Appendix A. Quenched and annealed Ising chains: limits and scaling

A.1 Model and basic results

An open chain of N spins sᵢ = ±1 with spacing a, in zero field, has the energy

H = −Σ Jᵢ sᵢ sᵢ₊₁,  i = 1, …, N − 1.

The couplings are drawn independently from a temperature-independent distribution P(J) of bounded support. Write Kᵢ = Jᵢ/kT, with k the Boltzmann constant. Angle brackets denote the thermal average, square brackets the average over the disorder, and Var the variance over the disorder. Free energies are per site, in the limit N → ∞.

The first spin and the N − 1 products sᵢsᵢ₊₁ fix a configuration, and H is a sum of terms containing one product each. The products are therefore thermally independent, each with mean tanh Kᵢ. The partition function and the correlation across r bonds are

Z = 2 ∏ (2 cosh Kᵢ),  C(r) = ⟨s₁ s₁₊ᵣ⟩ = tanh K₁ ⋯ tanh Kᵣ.  (A1)

The quenched free energy, f_q = −kT [ln Z]/N, averages over samples with frozen bonds. The annealed free energy, f_a = −kT ln[Z]/N, sums over bonds and spins together. Since the logarithm is concave, Jensen's inequality gives [ln Z] ≤ ln[Z], and hence f_a ≤ f_q. For independent bonds (A1) yields

f_q = −kT [ln(2 cosh K)],  f_a = −kT ln[2 cosh K].  (A2)

The gap Δ = f_q − f_a vanishes precisely when |J| takes a single value, because the concavity is strict. In [Z] each bond carries the weight cosh K, so annealed bonds have the distribution P_a = P cosh K/[cosh K]. Substitution shows that Δ/kT is the relative entropy [ln(P/P_a)].

Define the average and typical correlation lengths by |[C(r)]| = exp(−ra/ξ_av) and [ln|C(r)|] = −ra/ξ_typ. Then

a/ξ_av = −ln|[tanh K]|,  a/ξ_typ = −[ln|tanh K|].  (A3)

If the last average is finite, the law of large numbers makes ξ_typ the decay length of a single long sample with probability one. For bonds of one sign, Jensen's inequality gives ξ_typ ≤ ξ_av.

The premise on the sign is needed. Let J = −J₀ with probability q and +J₀ otherwise. Then Δ = 0 and ξ_typ is that of a uniform chain, but a/ξ_av = a/ξ_typ − ln|1 − 2q|, so that ξ_av vanishes at q = 1/2. Reversing every second spin changes the sign of all couplings and leaves Z and both lengths unchanged. The sections on random couplings below take J ≥ 0, which thus covers antiferromagnetic chains too.

A.2 Dimensional analysis

Let P have mean J₀, standard deviation σ and a fixed shape. The three energies J₀, σ and kT form two independent ratios, and a is the single length. With K₀ = J₀/kT, every free energy is kT times a function of K₀ and σ/J₀, and every correlation length is a times such a function. Multiplying the couplings and the temperature by a common factor multiplies Δ by that factor and leaves the lengths fixed.

The uniform chain, σ = 0, has f₀ = −kT ln(2 cosh K₀) and a/ξ₀ = −ln tanh K₀. Its limits, and those of the random chain, follow from two pairs of series. For K ≪ 1,

ln cosh K = K²/2 − K⁴/12 + …,  −ln tanh K = −ln K + K²/3 + …,  (A4)

and for K ≫ 1,

ln(2 cosh K) = K + exp(−2·K) − …,
−ln tanh K = 2 exp(−2·K) + (2/3) exp(−6·K) + ….  (A5)

Near kT = J₀ the length ξ₀ thus changes from a/ln(kT/J₀) to the activated form (a/2) exp(2J₀/kT), where 2J₀ is the energy of one domain wall.

Both effects of disorder are instances of one cumulant expansion. For a function G(K) with cumulants κₙ over the disorder,

D(G) = ln[exp G] − [G] = κ₂/2 + κ₃/6 + …,  (A6)

and Δ/kT = D(ln cosh K), while a/ξ_typ − a/ξ_av = D(ln tanh K).

The working example is the box distribution, uniform between J₀ − W and J₀ + W with W ≤ J₀ and σ² = W²/3. Its energies J₀, W and J₀ − W each produce a crossover.

A.3 High temperature

Let the largest coupling be small compared with kT, and write mₙ = [Jⁿ]. For G = ln cosh K, the series (A4) gives, through sixth order in 1/kT,

κ₂ = (m₄ − m₂²)/(4(kT)⁴) − (m₆ − m₂m₄)/(12(kT)⁶),
κ₃ = (m₆ − 3m₂m₄ + 2m₂³)/(8(kT)⁶).

Higher cumulants begin at eighth order. Insertion in (A6) gives

Δ = (m₄ − m₂²)/(8(kT)³) − (m₆ + m₂m₄ − 2m₂³)/(48(kT)⁵) + ….  (A7)

The two free energies share the terms −kT ln 2 − m₂/(2kT). They first differ at order T⁻³, with a coefficient set by the variance of J².

For the lengths, introduce the geometric mean J_g = exp[ln J], taken to be nonzero. Using tanh K = K − K³/3 + … in (A3),

a/ξ_av = ln(kT/J₀) + m₃/(3J₀(kT)²) + …,
a/ξ_typ = ln(kT/J_g) + m₂/(3(kT)²) + ….  (A8)

The difference of the inverse lengths tends to the constant ln(J₀/J_g)/a, while each grows as ln T. The ratio ξ_av/ξ_typ therefore approaches one logarithmically.

A.4 Weak disorder

Let P be symmetric about J₀, with a width small compared with both J₀ and kT; K₀ is arbitrary. Expand (A2) about K₀. Odd orders vanish by symmetry, and the second derivatives of ln cosh K and cosh K give

f_q = f₀ − σ²/(2kT cosh²K₀) + O(σ⁴),  f_a = f₀ − σ²/(2kT) + O(σ⁴).

Disorder lowers both free energies at this order. The quenched shift is cut off exponentially for K₀ ≫ 1, whereas the annealed shift keeps growing. In (A6) the leading cumulant is κ₂ = (σ/kT)² G′(K₀)². The derivative G′ is tanh K₀ for the free energy and 2/sinh 2K₀ for the lengths, so

Δ = σ² tanh²K₀/(2kT) + O(σ⁴),
a/ξ_typ − a/ξ_av = 2(σ/kT)²/sinh²(2K₀) + O(σ⁴).  (A9)

For K₀ ≪ 1 the gap becomes σ²J₀²/(2(kT)³). This agrees with (A7), since m₄ − m₂² = 4J₀²σ² to leading order. For K₀ ≫ 1 it becomes σ²/(2kT). At fixed σ, cooling eventually violates the premise σ ≪ kT, and the ratio of width to temperature must then be kept to all orders.

A.5 Low temperature

Take the box distribution and put y = W/kT. Integration over the box gives, at any temperature,

f_a = f₀ − kT ln(sinh y/y).  (A10)

Suppose first that all bonds are strong, J₀ − W ≫ kT. The small parameter in (A5) is then

ε = [exp(−2·K)] = exp(−2·K₀) sinh(2y)/(2y),

and f_q = −J₀ − kTε to first order. Subtracting (A10),

Δ/kT = ln(sinh y/y) − (ε − exp(−2·K₀)) + ….  (A11)

Up to the exponentially small second term, Δ/kT is a function of y alone. Its two limits are

Δ = (W²/(6kT)) (1 − y²/30 + …)  for y ≪ 1,
Δ = W − kT ln(2y) + …  for y ≫ 1.

The crossover lies at kT of order W. A narrow distribution, W ≪ J₀, therefore has three regimes: Δ varies as T⁻³ for kT ≫ J₀, varies as T⁻¹ for W ≪ kT ≪ J₀, and saturates at W for kT ≪ W. In the last regime f_q tends to minus the mean coupling and f_a to minus the largest, because P_a is concentrated within about kT of the upper edge.

This concentration shows in the entropy, −∂f/∂T. The quenched entropy is the average of k(ln(2 cosh K) − K tanh K), the entropy of a two-state bond variable, and is nonnegative. Differentiating (A2) shows that the annealed entropy is the average of the same quantity over P_a, minus k times the average of ln(P_a/P) over P_a. For y ≫ 1, (A10) gives it as k(1 − ln 2y), which is negative and diverges as T → 0. The negative value is the cost of selecting bonds from a shrinking part of P.

For the lengths, (A5) and (A6) give the leading terms

a/ξ_typ = 2ε,  a/ξ_typ − a/ξ_av = 2 Var(exp(−2·K)).  (A12)

The variance is at most ε exp(−2(J₀ − W)/kT), so the ratio of the lengths tends to one exponentially. For y ≪ 1 both are ξ₀(1 − 2y²/3 + …). For y ≫ 1 both approach 2ya exp(2(J₀ − W)/kT). The activation energy thus crosses over, again at kT of order W, from twice the mean coupling to twice the weakest.

Now let the box reach down to zero, W = J₀, with kT ≪ J₀. An average becomes kT/(2J₀) times an integral over K from 0 to 2K₀. For integrands that decay as exp(−2·K), extending the upper limit to infinity makes an error of order exp(−4·K₀). Termwise integration of the series in exp(−2·K), from 0 to ∞, gives

∫ ln(1 + exp(−2·K)) dK = π²/24,
∫ (−ln tanh K) dK = π²/8,
∫ (1 − tanh K) dK = ln 2.

With z = kT ln 2/(2J₀), the results are

f_q = −J₀ − π²(kT)²/(48J₀),
a/ξ_typ = π²kT/(16J₀),
a/ξ_av = −ln(1 − z) = z + z²/2 + ….  (A13)

Both lengths now grow as 1/T, because a fraction of the bonds of order kT/J₀ is weaker than kT. Their ratio is

ξ_av/ξ_typ = (π²/(8 ln 2)) (1 − z/2 + …),

which tends to 1.78. For a small positive lower edge the integrals start at K = (J₀ − W)/kT. The power law (A13) then describes the window J₀ − W ≪ kT ≪ J₀, and gives way to the activated law (A12) at kT of order J₀ − W.

A.6 Chain length and distance

By (A1), ln Z is a sum of independent terms. The free energy per site of a finite sample therefore has the standard deviation kT √((N − 1) Var(ln cosh K))/N, which falls as 1/√N. The partition function itself is a product, and

[Z²]/[Z]² = exp((N − 1)/N*),  1/N* = ln([cosh²K]/[cosh K]²).  (A14)

For N ≪ N* the relative variance of Z is (N − 1)/N* to first order, and [Z] represents a single sample. For N ≫ N* the relative variance grows exponentially, and [Z] exceeds the typical value exp[ln Z] by the factor exp(NΔ/kT), to exponential accuracy.

At high temperature or weak disorder, expansion of (A14) in cumulants gives 1/N* = κ₂, so that N* = kT/(2Δ) to leading order. For the box with all bonds strong, cosh K can be replaced by exp(K)/2, which gives 1/N* = ln(y coth y). Hence N* is 3/y² for y ≪ 1 and 1/ln y for y ≫ 1.

The dependence on distance follows from decimation. Summing over the interior spins of a block of ℓ bonds leaves one bond K′, with tanh K′ equal to the product of the ℓ factors tanh Kᵢ. Both lengths, measured in the new spacing, shrink by the factor ℓ. The variance v = Var(ln tanh K) grows to ℓv. Correlations in different samples thus agree closely for r ≪ 1/v and spread over a range of order √(rv) in their logarithm for r ≫ 1/v. At weak disorder (A6) gives the ratio of average to typical correlation as exp(rv/2).

A.7 Chains cut by vacancies

A cobalt chain of CsCoCl₃ in which nonmagnetic Mg takes a fraction x of the sites is modelled here as an isolated Ising chain with vacancies. Each site carries a spin with probability p = 1 − x, independently, with 0 < x < 1. Neighbouring spins have a coupling J, and no coupling crosses a vacancy. In this section K = |J|/kT, c = cosh K, L = ln c and g = px.

One vacancy removes two adjacent bonds, so the bonds are not independent and the averages must be taken afresh. A chain with M spins in Q segments has M − Q bonds. Applying (A1) to each segment,

ln Z = M ln 2 + (M − Q)L.

A segment begins wherever a spin follows a vacancy, so [Q]/N tends to g, and

f_q = −kT (p ln 2 + p²L).  (A15)

The correlation across r spacings has magnitude (tanh K)ʳ if all r + 1 sites carry spins, and is zero otherwise. Its average has magnitude p(p tanh K)ʳ, so

a/ξ_av = −ln p − ln tanh K.  (A16)

The geometric and thermal inverse lengths add. Since C(r) vanishes with nonzero probability, ξ_typ = 0. Given a spin at the first site, the median correlation drops to zero once pʳ < 1/2, that is, beyond the distance a ln 2/(−ln p).

For x ≪ 1 and K ≫ 1, (A16) expands as

a/ξ_av = x + 2 exp(−2·K) + x²/2 + (2/3) exp(−6·K) + ….

The first two terms give the scaling form ξ_av = (a/x)/(1 + w), with w = 2 exp(−2·K)/x. For w ≫ 1 this is ξ₀(1 − 1/w + …), with ξ₀ the length of the uncut chain. For w ≪ 1 it is (a/x)(1 − w + …). The two terms of (A16) are equal when tanh K = p, at the temperature

kT_ξ = 2|J|/ln(2/x − 1).  (A17)

For the annealed chain, let the vacancies move at fixed composition. The disorder average then runs over all arrangements with M = pN, equally weighted. This leaves (A15) unchanged, and Jensen's inequality applies as before. Writing B(n, m) for the binomial coefficient, there are B(M − 1, Q − 1) ways to divide the spins into Q segments and B(N − M + 1, Q) ways to place these among the vacancies, out of B(N, M) arrangements in all. With b = Q/N and h(u) = −u ln u − (1 − u) ln(1 − u), Stirling's formula gives the logarithm of the probability of b, per site, as

S(b) = p h(b/p) + x h(b/x) − h(x).

As N → ∞ the largest term dominates [Z], so Δ/kT is the maximum over b of (g − b)L + S(b). The function is concave, and its derivative vanishes when (p − b)(x − b) = cb². The solution and the gap are

b = 2g/(1 + √(1 + 4g(c − 1))),
Δ/kT = gL − p ln((p − b)/p²) − x ln((x − b)/x²).  (A18)

At c = 1 these give b = g and Δ = 0. On cooling b falls: the vacancies cluster and the segments lengthen.

The control parameter is g(c − 1). When it is small, b = g − g²(c − 1) + 2g³(c − 1)² − …. Stationarity in b implies that the derivative of Δ/kT with respect to L is g − b, and integration from L = 0 gives

Δ/kT = g²(c − 1 − L) − g³(c² − 4c + 3 + 2L) + ….  (A19)

The gap is of second order in x, since a bond is gained when two vacancies meet. For K ≪ 1 it reduces to g²J⁴/(8(kT)³), with the same power of T as (A7).

When g(c − 1) is large, b approaches √(g/c). Expanding (A18) in b, with L = K − ln 2 up to terms of order exp(−2·K),

Δ = g|J| − kT (h(x) + g ln 2) + 2kT √(g/c) + O(kT/c).  (A20)

The limit g|J| is the energy difference between p bonds per site in the segregated chain and p² in the random one. Define the crossover by b = g/2, where annealing has doubled the mean segment length. By (A18) this requires g(c − 1) = 2, so

kT_b = |J|/arcosh(1 + 2/g).  (A21)

At T_ξ the value of c is 1/√(1 − p²), which is smaller than 1 + 2/g. Hence T_b < T_ξ at every concentration. For x ≪ 1, kT_b tends to |J|/ln(4/x), and

T_ξ/T_b = 2 + 2 ln 2/ln(2/x) + O(x).

The limiting factor 2 arises because the vacancies compete with domain walls of energy 2|J| in (A16), whereas joining two vacancies gains the energy |J| of one bond.

A.8 Numbers for the model chain

Assume an antiferromagnetic coupling with |J|/k = 40 K and a spacing a = 0.3 nm. All values below belong to this model and are not measured properties of CsCoCl₃. For a Mg fraction x = 0.01, equations (A15), (A16) and (A18) give:

T (K) | f_q/k (K) | Δ/k (K) | b/g | ξ_av (nm)
80 | −64.3 | 5.88 × 10⁻⁵ | 0.9987 | 0.384
20 | −39.7 | 0.00273 | 0.974 | 6.43
10 | −39.3 | 0.0181 | 0.823 | 28.0
5 | −39.2 | 0.106 | 0.229 | 29.8
3 | −39.2 | 0.208 | 0.0179 | 29.8

At 20 K the expansion (A19) gives Δ/k = 0.00272 K, and at 3 K the expansion (A20) gives 0.208 K; each is within one percent of the tabulated value. The zero-temperature limit is 0.396 K. The median correlation vanishes beyond 20.7 nm at every temperature.

The saturation length −a/ln p and the crossovers (A17) and (A21) depend on the concentration as follows:

x | −a/ln p (nm) | T_ξ (K) | T_b (K) | T_ξ/T_b
0.001 | 300 | 10.5 | 4.82 | 2.18
0.01 | 29.8 | 15.1 | 6.66 | 2.27
0.1 | 2.85 | 27.2 | 10.4 | 2.61

At small x the length scales as 1/x, while both temperatures move logarithmically. For x = 0.01, the annealed chain at T_ξ still has a fraction 0.946 of the quenched number of segments. The vacancies thus halve the correlation length of the quenched chain at a temperature where annealing would change the number of segments by less than a tenth.

For comparison, take an uncut chain with the same mean coupling and a box distribution of assumed half-width W/k = 4 K. At 10 K, where y = 0.40, integration of (A2) gives Δ/k = 0.2649 K, against 0.2653 K from the first term of (A11), and (A14) gives N* = 19.5. From (A3), ξ_typ = 403 nm, and ξ_av exceeds it by the fraction 7.6 × 10⁻⁵. At this temperature the spread of couplings produces a larger free-energy gap than the Mg fraction x = 0.01, while the vacancies produce the shorter average correlation length.

Three regimes appear in the gap of this uncut chain, plotted against temperature for J₀/k = 40 K and W/k = 4 K: on cooling, Δ grows as T⁻³, then roughly as T⁻¹ between kT = J₀ and kT = W, and finally saturates at W. The weak-disorder form (A9) follows the full result (A2) for kT ≫ W, and the first term of (A11) follows it for kT ≪ J₀. The two overlap in the middle regime and together cover the whole range.

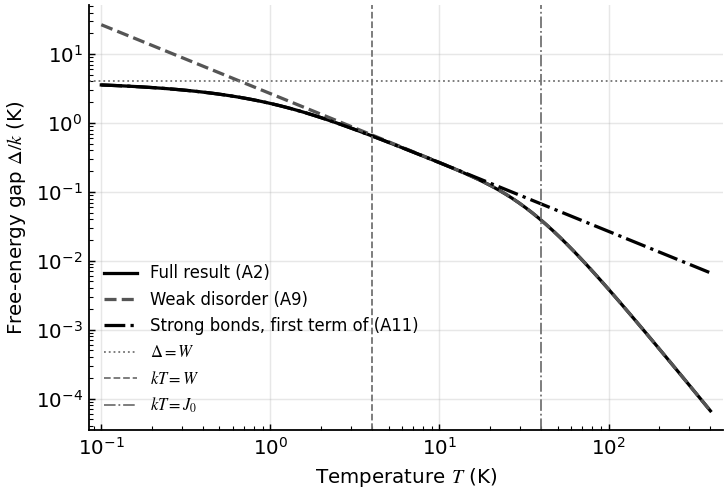

